Student: The zero-average theorem says that the mean stress in the channel of an isolated structure is minus the mean stress of the rest, times the volume of the rest over the volume of the channel. No elastic constant and no absolute length appears in it. Why should that hold unchanged for a released Si wire a few nanometres in radius inside a TiN shell?

Lecturer: Let us derive it and mark what we assume. The body is at rest, strains are small, there are no body forces, and nothing touches it, so both ends of the wire are free. The stress σ_ij is symmetric and positive in tension. The indices i, j, k label Cartesian components, and repeated indices are summed. Equilibrium reads ∂σ_ik/∂x_k = 0, so ∂(x_j σ_ik)/∂x_k = σ_ij. For a region of one material with outward normal n, Gauss's theorem gives

∫ σ_ij dV = ∮ x_j t_i dA, with t_i = σ_ik n_k.   (1)

Write this once for the channel, c, and once for the shell, s, and add. If the traction t vanishes on the outer surface and is equal and opposite on the two sides of the interface, the right sides add to zero. Every Cartesian stress component then averages to zero over the body. With ⟨ ⟩ for a volume average,

⟨σ_ij⟩_c = −ρ⟨σ_ij⟩_s, with ρ = V_s/V_c.   (2)

Student: Then I see nothing to attack. There is vacuum outside, so the traction vanishes, and at the interface action equals reaction.

Lecturer: The t in (1) is the traction on the bulk material just beneath a surface. Setting it equal to the outside load assumes that the surface itself carries no force. We used that assumption twice, at the outer surface and at the interface. Drop it, and give each surface a surface stress f, the force per unit length transmitted across a line drawn in the surface. We take f to be the same in all tangential directions, uniform on each surface and independent of strain. It is positive when the surface pulls like a stretched membrane.

Student: That force lies in the surface. How can it produce a traction across it?

Lecturer: Through curvature and edges. Take a circular core of radius a, bonded to a shell of outer radius b and thickness d = b − a, with length L along z. Call the surface stress f₁ at the interface and f₂ outside. An arc of angle dθ is pulled at both edges, and the two pulls have an inward resultant f dθ per unit length of wire. Spread over the arc length r dθ, this is a pressure f/r. Hence

σ_rr(b) = −f₂/b, σ_rr(a+) − σ_rr(a−) = f₁/a,   (3)

where a+ and a− are the shell side and the core side of the interface. The two cylindrical surfaces also pull on each end of the wire, along the rims, with a total force 2π(f₁a + f₂b). These forces all enter the right side of (1).

Student: So for every new shape I must find the curvatures and the edge forces?

Lecturer: The principle of virtual work collects them for you. In equilibrium without external load, the internal forces do no net work in a virtual displacement. Choose the displacement e_ij x_j, with e_ij a small constant symmetric tensor. The bulk contributes e_ij ∫ σ_ij dV. A surface element grows by the sum of its two tangential strains, which is P_ij e_ij with P_ij = δ_ij − n_i n_j, so it contributes f P_ij e_ij dA. The total vanishes for arbitrary e_ij, and therefore

V_c⟨σ_ij⟩_c + V_s⟨σ_ij⟩_s = −Σ ∫ f P_ij dA,   (4)

where the sum runs over all surfaces and interfaces.

Student: Couldn't I rescue the theorem by counting the surfaces as part of the rest?

Lecturer: Yes. A thin skin with tangential stress f divided by its thickness adds f P_ij dA to the volume integral, and (4) says that the total including the skins is zero. But if the rest means the bulk of the TiN, then (2) needs a new term.

On a cylinder P_zz = 1 and P_xx = sin²θ, which averages to 1/2. The off-diagonal components average to zero, so the mean shear stresses still obey (2). The end faces contribute an amount independent of L, which drops out per unit length in the limit L/b → ∞, and we take that limit. Dividing (4) by V_c = πa²L gives

⟨σ_zz⟩_c = −ρ⟨σ_zz⟩_s − 2g,
⟨σ_xx⟩_c = −ρ⟨σ_xx⟩_s − g,   (5)

with ρ = (b² − a²)/a² and g = (f₁a + f₂b)/a². At fixed shape g is inversely proportional to the size of the wire. That is the absolute length you were missing.

Student: Then the axial stress in the channel shifts by −2g, and we are finished.

Lecturer: That would follow if the shell stress stayed fixed, but the surfaces compress the shell too. Equation (5) fixes a weighted sum of two stresses. To divide the load between core and shell we need an elastic model.

Let the core be a cubic crystal with a cube axis along z and compliances S₁₁ and S₁₂. Let the shell be isotropic, with Young's modulus E and Poisson's ratio ν. The source of residual stress is a uniform isotropic stress-free strain ε* of the shell relative to the core. We express it through σ* = −Eε*/(1 − ν), the stress that a flat film of the shell material would have if held at zero in-plane strain. By Saint-Venant's principle, away from the ends of a long wire the end conditions act through their resultant, so we seek a solution independent of z.

Student: A cubic core in an isotropic shell has fourfold rather than continuous rotational symmetry about z. Can you still solve it by hand?

Lecturer: Try a uniform core stress σ_xx = σ_yy = p and σ_zz = q, with no shear. The core strains are

ε_xx = ε_yy = (S₁₁ + S₁₂)p + S₁₂q, ε_zz = 2S₁₂p + S₁₁q.   (6)

The two transverse strains are equal, so the core stays circular. In the shell take the Lamé field

σ_rr = m − D/r², σ_θθ = m + D/r², σ_zz = w,

with constants m, D and w. It satisfies equilibrium and compatibility. Its Cartesian component σ_xx = m − (D/r²)cos 2θ has the mean value m, so (5) becomes

m = −(p + g)/ρ, w = −(q + 2g)/ρ.   (7)

Student: Equation (7) came from virtual work. Does it agree with the pressures in (3)?

Lecturer: Those conditions read b²m − D = −f₂b and a²m − D = a²p + f₁a. Subtract them and you have the first relation in (7). The second is the balance of axial force with the pull on the rims included.

What remains is to make core and shell fit. At r = a the shell has σ_rr = p + f₁/a and σ_θθ = 2m − p − f₁/a. By Hooke's law its hoop and axial strains there are

ε_θθ = ε* + [2m − (1 + ν)(p + f₁/a) − νw]/E,
ε_zz = ε* + (w − 2νm)/E.

Set these equal to the transverse and axial strains in (6), multiply by E, and eliminate m and w with (7):

αp + βq = X − Y, 2βp + γq = X.   (8)

The coefficients are

α = E(S₁₁ + S₁₂) + 1 + ν + 2/ρ,
β = ES₁₂ − ν/ρ,
γ = ES₁₁ + 1/ρ,

and the loads are

X = −(1 − ν)(σ* + 2g/ρ), Y = (1 + ν)f₁/a.

With Δ = αγ − 2β², the solution is

q = [(α − 2β)X + 2βY]/Δ, p = [(γ − β)X − γY]/Δ.   (9)

Student: Which part of that is the first correction?

Lecturer: The part proportional to f₁ and f₂. With constant surface stresses and forces balanced on the undeformed shape, the problem is linear, so these premises produce no higher powers. Let a subscript 0 mark values at f₁ = f₂ = 0. For σ* ≠ 0 the relative change of the axial channel stress, η = (q − q₀)/q₀, follows from (9):

η = 2(f₁a + f₂b)/[(a + b)dσ*] − 2β(1 + ν)f₁/[(α − 2β)(1 − ν)aσ*].   (10)

The first term compares the surface stresses with σ*d, the force per unit width in the flat film.

Student: Give me numbers. A surface is one boundary around a lot of bulk, and I still expect a small change.

Lecturer: Take a = 5 nm and d = 3 nm, so that ρ = 1.56. For Si the compiled values (Oses 2018) are C₁₁ = 165.64 GPa and C₁₂ = 63.94 GPa. The compliances are S₁₁ = (C₁₁ + C₁₂)/Q and S₁₂ = −C₁₂/Q, with Q = (C₁₁ − C₁₂)(C₁₁ + 2C₁₂).

For TiN the compiled values (X. Wang et al. 2016) are C₁₁ = 625 GPa, C₁₂ = 165 GPa and C₄₄ = 163 GPa. We model the isotropic shell by their Voigt averages, the bulk modulus κ = (C₁₁ + 2C₁₂)/3 and the shear modulus G = (C₁₁ − C₁₂ + 3C₄₄)/5. Then E = 9κG/(3κ + G) = 475 GPa and ν = (3κ − 2G)/(6κ + 2G) = 0.251. The coefficients in (8) become α = 5.17, β = −1.18 and γ = 4.29.

The three loads are assumed parameters: σ* = −2 GPa, f₁ = 0.5 N/m and f₂ = 1 N/m. The stresses that follow are therefore those of the model. Equations (7) and (9) give, first without and then with surface stress:

Channel, axial: q₀ = 580 MPa, q = 409 MPa.
Channel, transverse: p₀ = 422 MPa, p = 281 MPa.
Shell, axial: w₀ = -372 MPa, w = -801 MPa.
Shell, transverse mean: m₀ = -271 MPa, m = -449 MPa.

The axial tension in the channel falls by 171 MPa, and η = −29.5 %.

Student: But 2g is 840 MPa, several times that drop. Which of the two is the error of the theorem?

Lecturer: They answer different questions. If you know σ* and predict the channel stress while ignoring the surfaces, you are too high by q₀ − q. The core takes 20.4 % of the axial pull of the surfaces, and the shell takes the remainder.

If instead you know the mean shell stress w and insert it in (2), you are too high by the whole of 2g. You would infer −ρw = 1.25 GPa, which is 3.1 times the model's channel stress. You would have credited the channel with balancing shell compression that the surfaces are balancing.

Student: Your η might be an artefact of the Voigt average.

Lecturer: At given σ*, the first term of (10) contains no elastic constant, and it contributes −26.9 %. The choice of moduli acts through the second term, which contributes −2.62 %.

Student: It does depend on the surface stresses you assumed.

Lecturer: Linearly, so you can substitute others. In this geometry each N/m of f₁ changes q by -105 MPa, and each N/m of f₂ changes it by -119 MPa. Reversing the signs of both surface stresses reverses the correction.

Student: Could I separate the surface stress from the misfit by looking at the channel stress?

Lecturer: For f₁ = 0 you could not do so from a single wire. Then Y = 0, and both p and q depend on f₂ through the combination σ* + 2g/ρ. A wire of the same a and d without surface stress, whose film stress equals that combination, has the same p and q. By (7) the two wires differ in the shell, where w differs by 2g/ρ, so the channel and shell stresses together determine g.

Student: Then I'll make the wire thicker until the correction goes away.

Lecturer: That depends on what you enlarge. Multiply a and d by the same factor. Then ρ, α, β, γ and q₀ stay fixed, while η is divided by that factor. To bring its magnitude down to 5 % you need a factor of 5.9, which means a = 30 nm and d = 18 nm.

Now let a grow at fixed d. Then ρ → 0 and β/(α − 2β) → −ν/[2(1 + ν)], so the second term of (10) vanishes as 1/a. The first term does not vanish, and

η → (f₁ + f₂)/(σ*d),

which is −25 % for our parameters. A thicker core dilutes the load from the shell and the load from the surfaces alike, and their ratio stays finite.

Student: And if I thin the shell instead, the surfaces should eventually win.

Lecturer: In the model they do. Keeping a = 5 nm and solving (10) for η = −1 gives d = 0.79 nm. At that thickness the shell is in axial compression, with w = −1.96 GPa, and the channel carries no axial stress, because the surfaces balance the entire axial force of the shell. So for a long free wire with constant surface stresses, the relation to use is (5). It reduces to the zero-average form (2) for the axial stress when 2|g| is small compared with the magnitude of the channel stress you want to find.

Can any shell thickness remove both errors of ignoring the surfaces? The plot compares the model's channel stress q with the prediction q₀ without surface stress and with the value −ρw inferred from (2), as d varies at a = 5 nm, σ* = −2 GPa, f₁ = 0.5 N/m and f₂ = 1 N/m. A thicker shell brings q₀ closer to q but widens the gap 2g between −ρw and q, while below d = 0.79 nm the channel is in compression and both estimates still give tension.

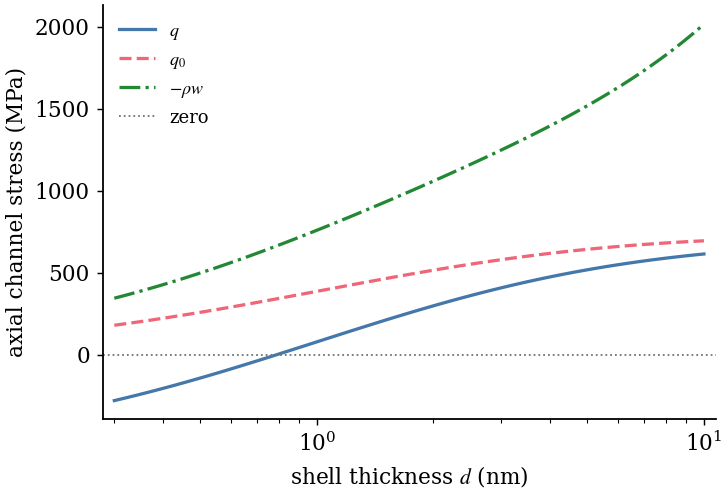

